# Appendix: Exponential correlation length of two-dimensional O(N) magnets

Temperatures are measured as energies ($k_B=1$) in all formulas. The classical model is a field of $N$-component unit vectors $\mathbf n(\mathbf x)$ in the plane, with $N\ge 3$, Boltzmann weight $e^{-H/T}$ and

$$H=\frac J2\int d^2x\,(\nabla\mathbf n)^2,\qquad g=\frac{T}{2\pi J}.\tag{1}$$

Here $J$ is the stiffness, wave numbers are restricted to $k<1/a$, and the bare coupling is small, $g\ll1$. The correlation length $\xi$ is the decay length of $\langle\mathbf n(\mathbf x)\cdot\mathbf n(0)\rangle$. The susceptibility is normalised as

$$\chi=\int d^2x\,\langle\mathbf n(\mathbf x)\cdot\mathbf n(0)\rangle .\tag{2}$$

By the fluctuation–response relation, the linear response of the isotropic state to an energy term $-h\int d^2x\,n_1$ is $\chi_h=\chi/(NT)$.

## Problem 1. Eliminating a shell of fluctuations

Integrate out the modes with $e^{-dl}/a<k<1/a$. Find the changes of the coupling and of the amplitude of the field to lowest order in $g$.

**Solution.** Write

$$\mathbf n=\sqrt{1-\phi^2}\;\mathbf n_0+\sum_{i=1}^{N-1}\phi_i\,\mathbf e_i ,$$

where $\mathbf n_0$ is a slowly varying unit vector, the $\mathbf e_i$ complete it to an orthonormal frame, and the $\phi_i$ carry the modes of the shell. Define $B_{\mu i}=\mathbf e_i\cdot\partial_\mu\mathbf n_0$ and $D_\mu\phi_i=\partial_\mu\phi_i+(\mathbf e_i\cdot\partial_\mu\mathbf e_j)\phi_j$, with repeated indices summed. To second order in $\phi$,

$$(\nabla\mathbf n)^2=(1-\phi^2)(\nabla\mathbf n_0)^2+\phi_i\phi_jB_{\mu i}B_{\mu j}+D_\mu\phi_i\,D_\mu\phi_i+2B_{\mu i}D_\mu\phi_i .$$

The last term drops out on integration because the slow and fast fields have different wave numbers. The free energy cannot depend on the choice of frame, so the connection $\mathbf e_i\cdot\partial_\mu\mathbf e_j$ contributes through the square of its curvature. That term is of fourth order in gradients and leaves the stiffness unchanged.

Equipartition gives the variance of the shell:

$$\langle\phi_i\phi_j\rangle=\delta_{ij}\,\frac TJ\int_{\rm shell}\frac{d^2k}{(2\pi)^2}\,\frac1{k^2}=\delta_{ij}\,g\,dl .\tag{3}$$

Since $B_{\mu i}B_{\mu i}=(\nabla\mathbf n_0)^2$, the stiffness is multiplied by $1-(N-1)g\,dl+g\,dl=1-(N-2)g\,dl$. In two dimensions a rescaling of lengths leaves $J$ unchanged, so $dg=(N-2)g^2\,dl$.

The shell average of the field is $[1-\tfrac12(N-1)g\,dl]\,\mathbf n_0$. Let $g_l$ be the coupling when the cutoff length has grown to $ae^l$. The long-distance correlation function is then that of the remaining field times a factor $Z$, with $Z=1$ at $l=0$ and

$$\frac{d\ln Z}{dl}=-(N-1)\,g_l+O(g_l^2).\tag{4}$$

## Problem 2. Integrating the two-loop flow

Take as a premise the two-loop equation of Brézin and Zinn-Justin, whose first term was derived in Problem 1:

$$\frac{dg_l}{dl}=b\,g_l^2+b\,g_l^3+O(g_l^4),\qquad b=N-2 .\tag{5}$$

Assume that the flow carries $g$ to a fixed reference value $g_*$, at which the correlation length is a finite multiple $A$ of the cutoff length. Find $\xi(T)$. Then determine the effect of the $O(g_l^4)$ term and of a redefinition $g\to g+\kappa g^2$ of the bare coupling.

**Solution.** Eliminating short waves does not change the physical correlation length. Hence $\xi=Aae^{l_*}$, where $l_*$ is the value of $l$ at which $g_l=g_*$. For the two terms shown in (5), partial fractions give

$$l_*=\frac1b\int_g^{g_*}du\left(\frac1{u^2}-\frac1u+\frac1{1+u}\right)=F(g)-F(g_*),$$

$$F(g)=\frac1b\left(\frac1g+\ln\frac{g}{1+g}\right).$$

With the temperature-independent constant $C=Ae^{-F(g_*)}$,

$$\xi=Ca\left(\frac{g}{1+g}\right)^{1/b}e^{1/(bg)} .\tag{6}$$

A term $b_3u^4$ in the flow changes the integrand by a bounded function, which tends to $-b_3/b^2$ as $u\to0$. Its integral is a constant plus $O(g)$. It therefore changes $C$ and adds a relative correction of the same order as the factor $(1+g)^{-1/b}$. The result is

$$\boxed{\;\xi=Ca\left(\frac{T}{2\pi J}\right)^{1/(N-2)}\exp\!\left[\frac{2\pi J}{(N-2)T}\right][1+O(g)]\;}\tag{7}$$

The exponential comes from the one-loop term of (5), and the power of $T$ from the two-loop term.

Finally, $1/(g+\kappa g^2)=1/g-\kappa+O(g)$. The redefinition multiplies $C$ by $e^{-\kappa/b}$ and preserves the form of (7). The constant $C$ thus depends on how the bare coupling is defined, and the flow equation does not determine it.

## Problem 3. The susceptibility

Find $\chi$ in terms of $\xi$ and $T$, assuming that the field renormalises multiplicatively according to (4) and that the susceptibility at $g_*$ is finite.

**Solution.** At the reference coupling the single length is the cutoff $ae^{l_*}=\xi/A$. The integral (2) for the remaining field has the dimension of an area, so it is a constant times $\xi^2$. For the original field it is multiplied by $Z(l_*)$. Dividing (4) by (5) and keeping the terms shown gives

$$\ln Z(l_*)=-\frac{N-1}{b}\int_g^{g_*}\frac{du}{u(1+u)},\qquad Z(l_*)=\left[\frac{g\,(1+g_*)}{g_*\,(1+g)}\right]^{(N-1)/b}.$$

The higher terms of (4) and (5) add a bounded function to the integrand, and so contribute a constant plus $O(g)$. With a second constant $C'$,

$$\boxed{\;\chi=C'\,\xi^2\left(\frac{T}{2\pi J}\right)^{(N-1)/(N-2)}[1+O(g)]\;}\tag{8}$$

The response $\chi_h=\chi/(NT)$ has one power of $T$ less: $\chi_h\propto\xi^2T^{1/(N-2)}$.

## Problem 4. The large-N limit

Compute $\xi$ and $\chi$ from the saddle point at $N\to\infty$ with $Ng$ fixed, and compare them with (7) and (8).

**Solution.** At the saddle point a uniform Lagrange multiplier enforces $\langle\mathbf n^2\rangle=1$, and each component has the propagator $(T/J)/(k^2+\xi^{-2})$. The constraint reads

$$1=Ng\int_0^{1/a}\frac{k\,dk}{k^2+\xi^{-2}}=\frac{Ng}{2}\ln\left(1+\frac{\xi^2}{a^2}\right).$$

Solving it, and summing the $N$ propagators at $k=0$, gives

$$\xi=a\sqrt{e^{2/(Ng)}-1},\qquad\chi=2\pi Ng\,\xi^2 .\tag{9}$$

For $Ng\ll1$ the length is $\xi\simeq a\,e^{2\pi J/(NT)}$. This agrees with (7), in which $g^{1/(N-2)}\to1$ at fixed $Ng$. The relation $\chi\propto T\xi^2$ agrees with (8), whose exponent tends to 1.

## Problem 5. The quantum antiferromagnet

Let $\mathbf n$ be the direction of the staggered magnetisation of a layer with an ordered ground state, governed by the Euclidean action

$$\frac{S}{\hbar}=\frac{\rho_s}{2\hbar}\int_0^{\hbar/T}d\tau\int d^2x\left[(\nabla\mathbf n)^2+\frac{1}{c^2}(\partial_\tau\mathbf n)^2\right].\tag{10}$$

The stiffness $\rho_s$ and the spin-wave velocity $c$ are the values at $T=0$, with zero-point fluctuations already absorbed. Assume that $g=T/(2\pi\rho_s)\ll1$ and that $\hbar c/T$ is large compared with the lattice spacing $d$. Find the equivalent classical model, and from it $\xi$ and the staggered susceptibility for $N=3$.

**Solution.** Each transverse component is a set of oscillators with frequency $ck$ and mass density $\rho_s/c^2$. The variance of a mode is

$$\frac{\hbar c}{2\rho_sk}\left(1+\frac{2}{e^{\hbar ck/T}-1}\right).$$

The first term is the zero-point part. It is contained in $\rho_s$, in $c$ and in a temperature-independent normalisation of the field. The thermal part, summed over all $k>q$, is

$$\int_q^\infty\frac{k\,dk}{2\pi}\,\frac{\hbar c}{\rho_sk}\,\frac{1}{e^{\hbar ck/T}-1}=-g\ln\left(1-e^{-\hbar cq/T}\right)\simeq g\ln\frac{T}{\hbar cq},$$

where the last form holds for $q\ll T/\hbar c$.

For a static background $\mathbf n_0$, this variance renormalises the stiffness and the field as in Problem 1. The classical variance of the same modes is $g\ln[1/(qa)]$, by (3). The two theories therefore agree at long distances if

$$J=\rho_s,\qquad a=\frac{\hbar c}{T}.\tag{11}$$

With the zero-point terms absorbed, $g$ is the single dimensionless parameter. Further terms in the perturbative matching then have the form $g\to g+\kappa g^2+\dots$, and by Problem 2 they affect the constants and the $O(g)$ corrections.

Inserting (11) in (7) gives a prefactor proportional to $T^{-1}\,T^{1/(N-2)}=T^{(3-N)/(N-2)}$. For $N=3$ the two-loop power cancels the temperature dependence of the cutoff:

$$\boxed{\;\xi=C\,\frac{\hbar c}{2\pi\rho_s}\,\exp\!\left(\frac{2\pi\rho_s}{T}\right)[1+O(g)]\;}\tag{12}$$

Equation (8) gives, to leading order,

$$\chi\propto T^2e^{4\pi\rho_s/T},\qquad\chi_h\propto T\,e^{4\pi\rho_s/T}.\tag{13}$$

The ratio $\xi/a\simeq Cg\,e^{1/g}$ diverges as $g\to0$. The modes with $k\sim1/\xi$ thus satisfy $\hbar ck\ll T$, as the matching requires.

## Problem 6. A model of La₂CuO₄ above its Néel temperature

Represent La₂CuO₄ by a model stack of antiferromagnetic layers, each obeying (10) with $N=3$. The assumed parameters are $\rho_s$ = 25 meV, $\hbar c$ = 80 meV nm, $d$ = 0.4 nm and a Néel temperature $T_N$ = 300 K; all results below belong to this model. Adjacent layers are coupled by an energy $-\gamma\int d^2x\;\mathbf n_j\cdot\mathbf n_{j+1}$, which is to be treated in mean-field theory, with $\gamma$ fixed by $T_N$.

Using the leading forms of (12) and (13), find the correlation length and susceptibility of a single layer between 350 K and 600 K. By how much does the interlayer coupling enhance the staggered response?

**Solution.** The temperature scale of the exponent is $2\pi\rho_s/k_B$ = 1823 K, and the length in the prefactor is $\hbar c/(2\pi\rho_s)$ = 0.509 nm.

Each layer has two neighbours and feels the field $h+2\gamma\langle n_1\rangle$. Solving $\langle n_1\rangle=\chi_h\,(h+2\gamma\langle n_1\rangle)$ gives the response of the stack,

$$\chi_h^{\rm stack}=\frac{\chi_h}{1-r},\qquad r=2\gamma\chi_h .$$

It diverges at $r=1$, which defines $T_N$. Hence $r=\chi_h(T)/\chi_h(T_N)$, and by (13)

$$r=\frac{T}{T_N}\exp\left[-4\pi\rho_s\left(\frac1{T_N}-\frac1T\right)\right].\tag{14}$$

The constants $C$ and $C'$ cancel from $r$ and from ratios taken at two temperatures. In the table, $\xi$ and $\chi$ refer to a single layer.

| $T$ (K) | $g$ | $\hbar c/(Td)$ | $\xi/C$ (nm) | $\chi(T)/\chi(T_N)$ | $r$ |
|---|---|---|---|---|---|
| 350 | 0.192 | 6.63 | 93.1 | 0.240 | 0.206 |
| 400 | 0.219 | 5.80 | 48.5 | 0.0852 | 0.0639 |
| 500 | 0.274 | 4.64 | 19.5 | 0.0215 | 0.0129 |
| 600 | 0.329 | 3.87 | 10.6 | 0.00919 | 0.00459 |

Throughout this range $g<1/3$, and the thermal cutoff length exceeds three lattice spacings. The interlayer coupling raises the staggered response by the fraction $r/(1-r)$, which is 26 % at 350 K and 1.3 % at 500 K.

The response of the stack follows the nearly exponential response of a single layer at high temperature and departs from it strongly only near $T_N$, where it diverges while that of the layer stays finite. The figure shows both in units of $\chi_h(T_N)$, that is, $r/(1-r)$ and $r$ with $r$ from (14), for $\rho_s$ = 25 meV and $T_N$ = 300 K.

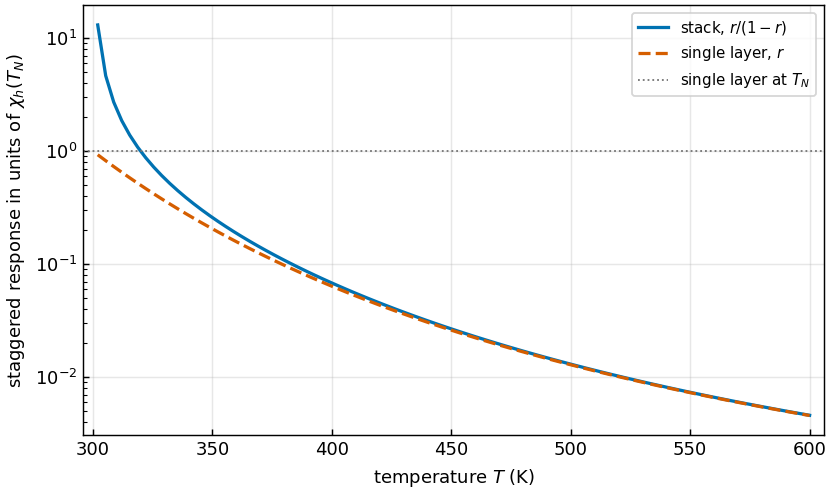

On cooling from 600 K to 350 K, the correlation length of a layer grows by a factor of 8.8 and its susceptibility by a factor of 26. Keeping the factor $(1+g)^{-1}$ of (6), which is one of the $O(g)$ corrections, would multiply the ratio of lengths by 1.12. To leading order, $\ln\xi$ of the model layer is a linear function of $1/T$ with slope 1823 K, which is set by the ground-state stiffness and is independent of $c$ and $C$.